# Three releases, three kinds of nod

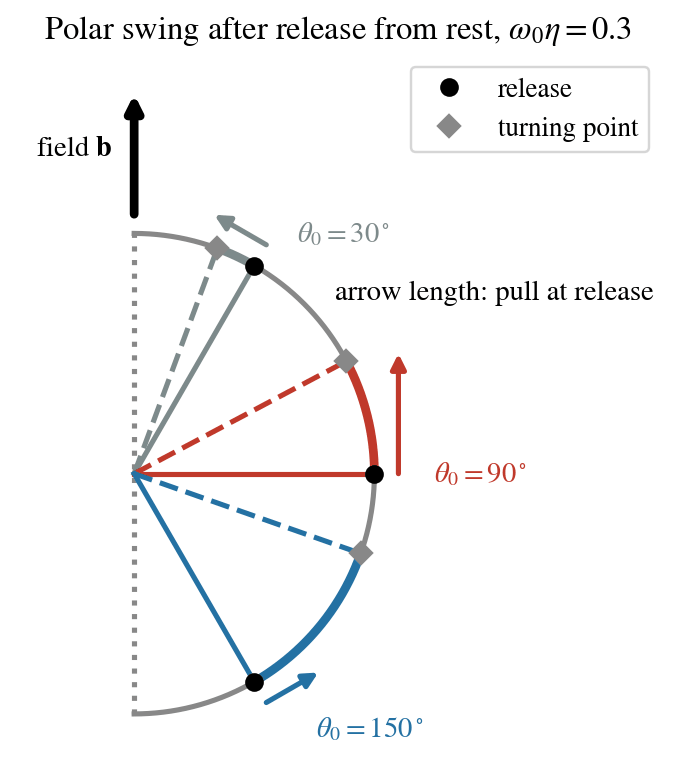

Take a small magnet as a single moment of fixed length, and add magnetic inertia but no damping. Its tip then behaves like a particle on a sphere. The drawing keeps only the tip's angle $\theta$ from the field $\mathbf b$; the tip also travels around the dotted axis, which is not shown.

## Why the climb stops

The field pulls the tip along the sphere with a strength proportional to $\sin\theta$, which is the tip's horizontal distance from the dotted axis. The slate-grey and blue black-dot releases sit equally far out, so their arrows are equally long.

Once the tip moves, a second force deflects it sideways, at right angles to its velocity. This force does no work, but it turns the climb into circling around the field. The turning point comes when all the motion is sideways.

Two conservation laws locate it. Let $h$ be the height gained since release and $r$ the distance from the axis, both in units of the circle's radius. Let $v$ be the sideways speed, $\omega_0$ the precession rate without inertia and $\eta$ the inertial time.

- The field exerts no torque about its own axis, so the gain $h$ in the moment's component along the field is balanced by an inertial part: $\eta r v = h$.
- At the turning point, the energy released by the field is all in sideways motion: $\tfrac12\eta v^2=\omega_0 h$.

Eliminating $v$ gives

$$h = 2\omega_0\eta\,r^2 = 0.6\,r^2 .$$

Test this on the diamond at the end of the red arc. It lies about 0.88 radii from the axis, so it should stand $0.6\times0.88^2\approx0.46$ radii above its release point, as it does within reading accuracy.

## Which release for which purpose

**Hardest start: 90°.** Here the tip begins as far from the axis as the sphere allows. Compare the red arrow with the other two to see how much initial acceleration this gains.

**Widest nod: 150°.** The blue tip starts with a weaker pull, but its climb carries it outwards and the pull grows all the way to the diamond. Of the three diamonds, this one is furthest from the dotted line, so by the $r^2$ rule it has gained the most height. It also sweeps the longest arc, although it never reaches the equator.

**Steadiest tilt: 30°.** The slate-grey tip starts with the same pull as the blue one, but climbs inwards, where the pull fades. Its small $r$ at the turning point allows only a small $h$. Its arc is the shortest of the three, so this release keeps the angle to the field most nearly constant.

The arrow therefore ranks the starts, while the diamond's distance from the axis ranks the climbs.